\section*{Margin notes on the vacuum Rabi doublet}

\paragraph{Which linewidths?}
A spin couples resonantly to a cavity mode with strength $g$. Assume the rotating-wave approximation, Markovian damping and linear response about the ground state. Rates are angular and positive: $\kappa$ is the cavity energy decay rate, including the port rates $\kappa_1,\kappa_2$, and $\gamma$ is the decay rate of spin coherence. At probe detuning $\delta$, the field and spin amplitudes obey
\begin{equation}
\dot a=(i\delta-\kappa/2)a-igs+\sqrt{\kappa_1}\,a_{\rm in},\qquad
\dot s=(i\delta-\gamma)s-iga .
\end{equation}
The steady-state transmission $T=\kappa_2|a/a_{\rm in}|^2$ is
\begin{equation}\label{eq:T}
T=\frac{\kappa_1\kappa_2}{\left|\kappa/2-i\delta+g^2/(\gamma-i\delta)\right|^2}.
\end{equation}
Dimensionally, the line shape in $\delta/\gamma$ depends on two ratios, $g/\gamma$ and $\kappa/\gamma$.

\paragraph{Where are the maxima?}
With $S=\gamma+\kappa/2$, $y=\delta^2+\gamma^2$ and $Y=g\sqrt{g^2+2\gamma S}$,
\begin{equation}\label{eq:y}
\frac{\kappa_1\kappa_2}{T}=y+\frac{Y^2}{y}+\frac{\kappa^2}{4}-\gamma^2-2g^2 .
\end{equation}
This is smallest at $y=Y$, so the peaks lie at $\pm\delta_p$, where
\begin{equation}\label{eq:peak}
\delta_p^2=-\gamma^2+g\sqrt{g^2+2\gamma(\gamma+\kappa/2)} .
\end{equation}
Since $y\ge\gamma^2$, two peaks exist precisely when $g^4+2g^2\gamma S>\gamma^4$, that is,
\begin{equation}\label{eq:gc}
g>g_c,\qquad g_c^2=\frac{\gamma^3}{S+\sqrt{S^2+\gamma^2}} .
\end{equation}

\paragraph{How deep is the dip?}
Expression~\eqref{eq:y} equals $(g^2+\gamma\kappa/2)^2/\gamma^2$ at the centre and is smaller by $\delta_p^4/\gamma^2$ at the peaks. The visibility is therefore
\begin{equation}
V=1-\frac{T(0)}{T(\delta_p)}=\frac{\delta_p^4}{(g^2+\gamma\kappa/2)^2}.
\end{equation}
Just above threshold, linearising~\eqref{eq:peak} gives $\delta_p^2\simeq2g_c(g-g_c)\sqrt{1+S^2/\gamma^2}$: the splitting grows as $(g-g_c)^{1/2}$, the visibility as $(g-g_c)^2$.

\paragraph{Poles are not peaks.}
The amplitude behind~\eqref{eq:T} has poles at
\begin{equation}
\delta=-\frac{iS}{2}\pm\Omega,\qquad \Omega=\sqrt{g^2-g_e^2},\qquad g_e=\frac{|\kappa/2-\gamma|}{2}.
\end{equation}
Their real parts split for $g>g_e$. At $g=g_e$ one finds $Y^2-\gamma^4=S^2(S^2-8\gamma^2)/16$, so the thresholds cross once, at $\kappa_\times=(4\sqrt2-2)\gamma$. Below $\kappa_\times$, the window $g_e<g<g_c$ has split poles but one peak. Above it, $g_c<g<g_e$ gives two peaks with unsplit pole frequencies.

\paragraph{Limits of the threshold.}
By~\eqref{eq:gc}, $g_c$ falls with $\kappa$ and rises with $\gamma$. Expanding,
\begin{equation}
g_c\simeq
\begin{cases}
\gamma\sqrt{\sqrt2-1}\,\bigl[1-\kappa/(4\sqrt2\,\gamma)\bigr], & \kappa\ll\gamma,\\[3pt]
\sqrt{\gamma^3/\kappa}\,\bigl[1-\gamma/\kappa\bigr], & \kappa\gg\gamma .
\end{cases}
\end{equation}
The leading terms meet at $\kappa=(1+\sqrt2)\gamma$. At fixed $g$, sufficiently large $\gamma$ removes the doublet, whereas sufficiently large $\kappa$ produces one.

\paragraph{Strong coupling.}
Expansion in $2\gamma S/g^2$ and $g_e^2/g^2$ gives
\begin{equation}
\delta_p=g+\frac{\gamma\kappa}{4g}+O(g^{-3}),\qquad
\Omega=g-\frac{g_e^2}{2g}+O(g^{-3}).
\end{equation}
Peaks approach $\pm g$ from outside, poles from inside. The same two terms give $\delta_p$ for $\gamma\to0$, with remainder $O(\gamma^2)$.

\paragraph{Good and bad cavities.}
Put $q^2=g^2+2\gamma^2$, so that $Y=g\sqrt{q^2+\gamma\kappa}$ crosses over at $\kappa=q^2/\gamma$. For small $\kappa$, above threshold, $\delta_p^2\simeq gq-\gamma^2+g\gamma\kappa/(2q)$. For $\kappa\to\infty$,
\begin{equation}
\delta_p=(g^2\gamma\kappa)^{1/4}\left[1-\frac{\gamma^{3/2}}{2g\sqrt\kappa}+O(\kappa^{-1})\right],\qquad
V\simeq\frac{4g^2}{\gamma\kappa}.
\end{equation}
The peaks keep separating while the dip fades.

The passage from a good to a bad cavity is shown by plotting the peak position $\delta_p$ and the pole frequency $\mathrm{Re}\,\Omega$ against $\kappa$, at fixed $g/2\pi=5$~MHz and $\gamma/2\pi=2$~MHz. Both lie close to $g$ for small $\kappa$, but $\mathrm{Re}\,\Omega$ drops to zero at $\kappa/2\pi=24$~MHz, where the poles merge. The peak position rises smoothly through this point and approaches the leading bad-cavity term $(g^2\gamma\kappa)^{1/4}$.

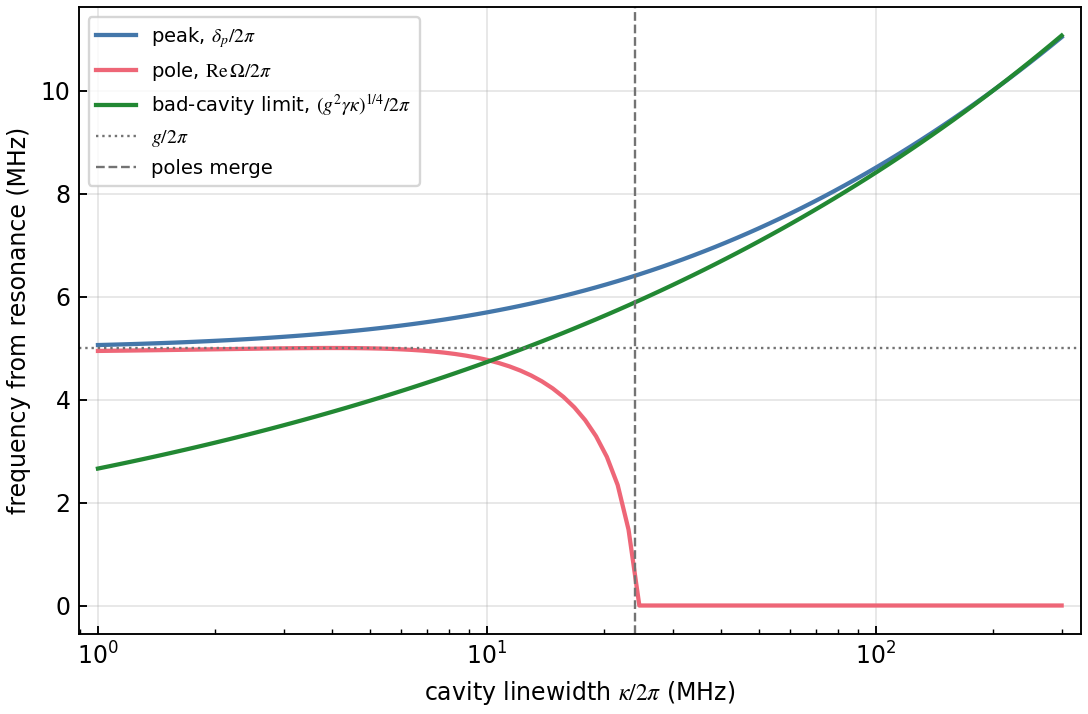

\paragraph{Numbers for a Si/SiGe spin--photon system.}
Take $g/2\pi=5$~MHz and $\gamma/2\pi=2$~MHz. The cavity linewidths below are assumed, so the entries belong to the model. Frequencies are in MHz.
\begin{center}
\begin{tabular}{cccccc}
$\kappa/2\pi$ & $g_c/2\pi$ & $g_e/2\pi$ & $\delta_p/2\pi$ & $\mathrm{Re}\,\Omega/2\pi$ & $V$\\
\hline
2 & 1.10 & 0.500 & 5.14 & 4.97 & 0.957\\
10 & 0.748 & 1.50 & 5.69 & 4.77 & 0.857\\
40 & 0.426 & 9 & 7.01 & 0 & 0.572
\end{tabular}
\end{center}
Since $g_c/2\pi<1.29$~MHz, the doublet exists for every $\kappa$. The thresholds cross at $\kappa/2\pi=7.31$~MHz, the strong-coupling parameter $2\gamma S/g^2$ reaches one at 8.50~MHz, and the bad-cavity crossover lies at 16.5~MHz. The poles merge at $\kappa=4g+2\gamma$, or $\kappa/2\pi=24$~MHz, where the visibility is still 0.700.